# Finding the C44 threshold for (111) versus (001) films from energy curves

**Question**

I have a cubic film under 1% equal in-plane compression, with C12/C11 = 0.385. I need to decide whether a (111) film will expand along its normal more or less than a (001) film. Can I get the deciding value of C44/C11 from the energy curves in panel (a), without a new calculation for every C44?

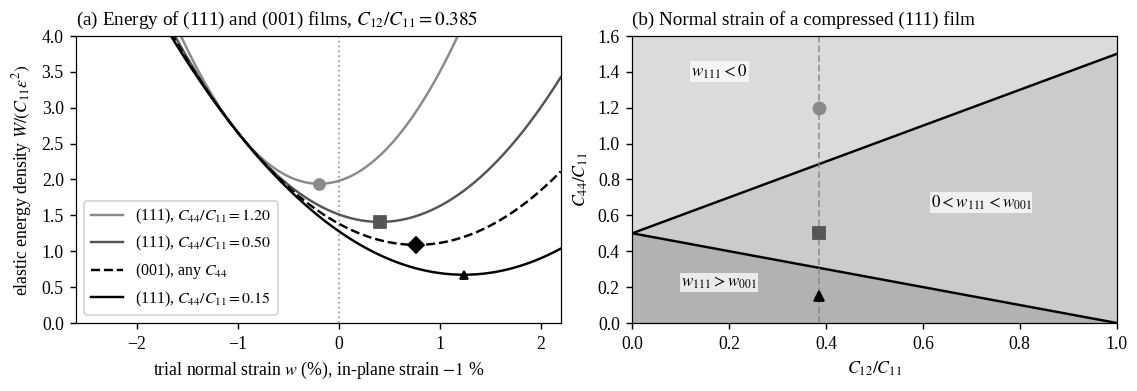

**Reply**

Yes, with one reading and one division. Go to $w=+2$ in panel (a), read the height of the dashed (001) curve, and divide by 6. If your C44/C11 is above the result, the (111) film expands less than the (001) film; if below, it expands more. Check your number in panel (b), where the lower boundary crosses the vertical dashed line.

**Why it works**

The method fixes the in-plane strain $\epsilon$, tries different normal strains $w$, and keeps the one with the lowest linear-elastic energy. That is the state a free top surface selects. With $w$ in per cent, $\epsilon=-1\,\%$, $r=C_{12}/C_{11}$ and $c=C_{44}/C_{11}$, the (111) energy is

$$\frac{W}{C_{11}\epsilon^2}=\frac{1+2r}{6}(w-2)^2+\frac{2c}{3}(w+1)^2 .$$

The first term is the cost of changing the volume. It vanishes at $w=+2$, where the normal expansion cancels the loss of in-plane area to first order. The second is the cost of changing the shape. It vanishes at $w=-1$, where the film is compressed equally in all directions.

Follow the four curves left to $w=-1$. They touch there because C44 has no shape change to act on. At $w=+2$ only the shape term is left, and the height is $6c$. Test this on the dark grey solid curve: its height there is about 3.0, so $c\approx0.5$, as labelled.

The (001) film has the same volume term, but its shape change is resisted by $(C_{11}-C_{12})/2$ in place of C44. Dividing the dashed height by 6 therefore gives the C44/C11 at which a (111) film would have exactly the dashed curve, minimum included. That is the condition for elastic isotropy.

**If you have a normal strain and want C44**

The minimum is a balance between two springs, one pulling towards $+2$ and the other towards $-1$. Setting the slope to zero gives

$$c=\frac{1+2r}{4}\,\frac{2-w}{1+w}.$$

For the square, $w\approx0.4$, so $c\approx0.4425\times1.6/1.4\approx0.51$, consistent with the label within reading error. Setting $w=0$ gives $c=0.885$, the point at which the compressed (111) film stops expanding. Above it, the film contracts along its normal as well.

**What the settings do**

- **C44/C11** stiffens the spring anchored at $-1$. Raising it moves the (111) minimum left and up, but leaves the (001) curve alone.
- **C12/C11** stiffens the volume spring relative to C11. In panel (b), slide the grey circle to the right at fixed height: once it crosses the upper line, the film expands instead of contracting. Now slide the triangle the same way and note where it crosses the lower line. The two crossings occur at the same C12/C11, but the triangle's has a different cause: the (001) film's resistance to shape change has dropped to the level of the (111) film's.
- **In-plane strain** only sets the scale. Halve the compression and every equilibrium $w$ halves, while the boundaries in panel (b) stay put. Under tension the normal strains change sign, so the region marked $w_{111}<0$ becomes one of expansion.

**Before you use it on a real film**

The film must be uniformly strained, free of dislocations and away from its edges. For a real semiconductor at 1% mismatch, that state is the equilibrium one only up to a thickness of the order of ten nanometres; thicker films tend to relax. Spring-model tests for (001) put the nonlinear error in the normal strain at around one per cent of its value, so don't use this linear calculation to settle a near tie between the two orientations.